## Scaling of the dipole repulsion in an adlayer on a metal

Equal point charges $q$ sit in vacuum at height $d$ above the image plane of a flat, grounded, ideal conductor. The charges stay fixed as the coverage changes. The outward normal is positive, so $\mu=qd$ is negative for a negative adatom.

**Pair energy.** The energy is half the sum of charge times potential, and its two cross terms are equal. Each charge sees the other and the other's image, so at lateral distance $R$

$$U=\frac{q^2}{4\pi\varepsilon_0}\left[\frac1R-\frac1{\sqrt{R^2+4d^2}}\right].$$

Expansion in $d/R$ and in $R/d$ gives

$$U\simeq\frac{2\mu^2}{4\pi\varepsilon_0R^3}\left(1-\frac{3d^2}{R^2}\right)\quad(R\gg d),$$

$$U\simeq\frac{q^2}{4\pi\varepsilon_0}\left(\frac1R-\frac1{2d}+\frac{R^2}{16d^3}\right)\quad(R\ll d).$$

The leading terms cross at $R_\times=\sqrt2\,d$.

**Dimensional analysis.** For a lattice of density $n$, the lone dimensionless group is $\delta=d\sqrt n$. Half the pair sum gives the energy per adatom,

$$E=\frac{q^2\sqrt n}{8\pi\varepsilon_0}S(\delta),\qquad S=\sum_{\boldsymbol\rho\ne0}\left[\frac1\rho-\frac1{\sqrt{\rho^2+4\delta^2}}\right],$$

where $\boldsymbol\rho=\sqrt n\,\mathbf R$. With $1/s=(2/\sqrt\pi)\int_0^\infty e^{-u^2s^2}du$ and $\Theta(u)=\sum_{\boldsymbol\rho}e^{-u^2\rho^2}$,

$$S=\frac2{\sqrt\pi}\int_0^\infty\left(1-e^{-4\delta^2u^2}\right)(\Theta-1)\,du.$$

**Small $\delta$.** Expanding the bracket gives

$$S\simeq2\Lambda\delta^2-6\Lambda_5\delta^4,\qquad \Lambda=\sum_{\boldsymbol\rho\ne0}\rho^{-3},\quad\Lambda_5=\sum_{\boldsymbol\rho\ne0}\rho^{-5},$$

$$E\simeq\frac{\Lambda\mu^2n^{3/2}}{4\pi\varepsilon_0}\left(1-\frac{3\Lambda_5}{\Lambda}nd^2\right).$$

Here $\Lambda=$ 9.03 for the square and 8.89 for the triangular lattice; $\Lambda_5=$ 5.09 for the square one.

**Large $\delta$.** For both lattices Poisson summation gives $\Theta(u)=(\pi/u^2)\,\Theta(\pi/u)$. Splitting off $\pi/u^2$ from $\Theta$ yields

$$S=4\pi\delta-C+\frac1{2\delta}-\sum_{\boldsymbol\rho\ne0}\frac{e^{-4\pi\rho\delta}}{\rho},\qquad C=\frac2{\sqrt\pi}\int_0^\infty\left(1+\frac\pi{u^2}-\Theta\right)du,$$

with $C=$ 3.90 for the square lattice. The leading term is the capacitor energy $E\simeq q^2nd/(2\varepsilon_0)$.

**Crossovers.** Equating $2\Lambda\delta^2$ and $4\pi\delta$ gives $\delta_\times=2\pi/\Lambda$, which is 0.696 for the square lattice.

- At fixed $q$ and $d$, $E$ passes from $n^{3/2}$ to $n$ at $n_\times=\delta_\times^2/d^2$.
- At fixed $q$ and $n$, it passes from $d^2$ to $d$ at $d_\times=\delta_\times/\sqrt n$. A single pair energy saturates at large $d$, but the number of neighbours within $R\sim d$ grows as $nd^2$.
- In $q$, both energies are purely quadratic. A thermal scale follows from $U(R)=k_BT$:

$$q_T=\left[\frac{4\pi\varepsilon_0k_BT}{1/R-1/\sqrt{R^2+4d^2}}\right]^{1/2}.$$

**Model of Cl on Ag(100).** Take a square adlayer at coverage 0.5, with assumed site spacing 2.9 Å, charge $-$0.1$\,e$ and height 1 Å. Then $n=\text{coverage}/(\text{site spacing})^2$, the neighbour distance is $1/\sqrt n=$ 4.10 Å, and $R_\times=$ 1.41 Å. The layer lies on the dipolar side of both crossovers.

The plot below shows $S(\delta)$ for the square lattice with its two leading laws; the vertical lines mark the model layer and $\delta_\times$. The full sum bends gradually from the dipole law towards the capacitor law and stays below both. At $\delta_\times$, where the two laws meet at 8.74, it reaches only 5.56.

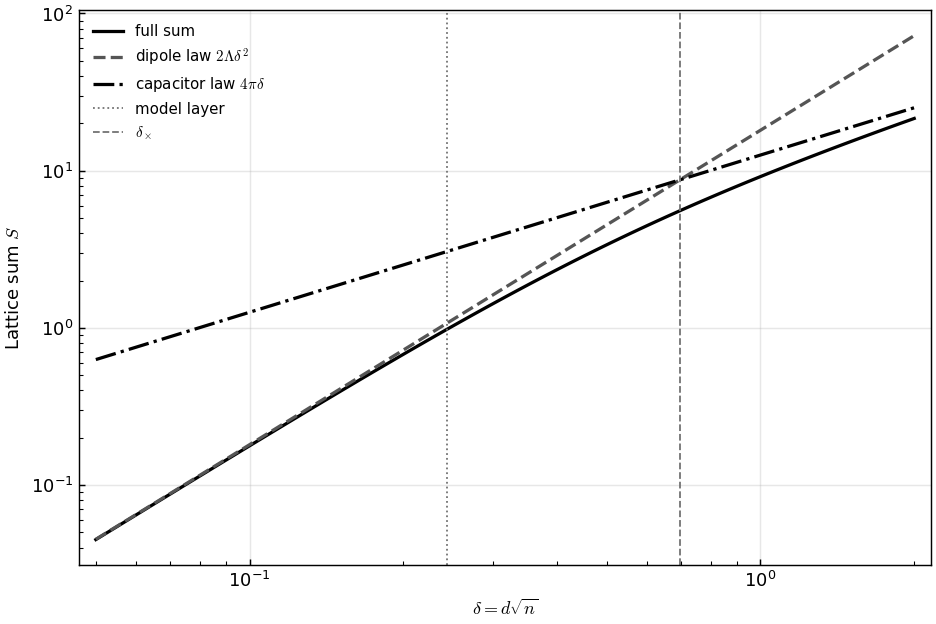

| $\delta$ | $S$, full | $2\Lambda\delta^2-6\Lambda_5\delta^4$ | $4\pi\delta-C+1/(2\delta)$ |
|---|---|---|---|
| 0.1 | 0.178 | 0.178 | 2.36 |
| 0.244 (model layer) | 0.982 | 0.966 | 1.21 |
| 0.696 ($\delta_\times$) | 5.56 | 1.59 | 5.56 |

The leading dipole law gives 18.9 meV per adatom, its first correction lowers this to 17.0 meV, and the full sum is 17.2 meV. At 300 K and the neighbour distance, $q_T=$ 0.270$\,e$, so the nearest-pair repulsion is below $k_BT$.

The sign of $\mu$ drops out of $E$ but sets the work-function change $\Delta\phi=-e\mu n/\varepsilon_0$. Added to the compiled clean-surface value 4.36 eV (Patra 2017), the model's rise of 1.08 eV gives 5.44 eV.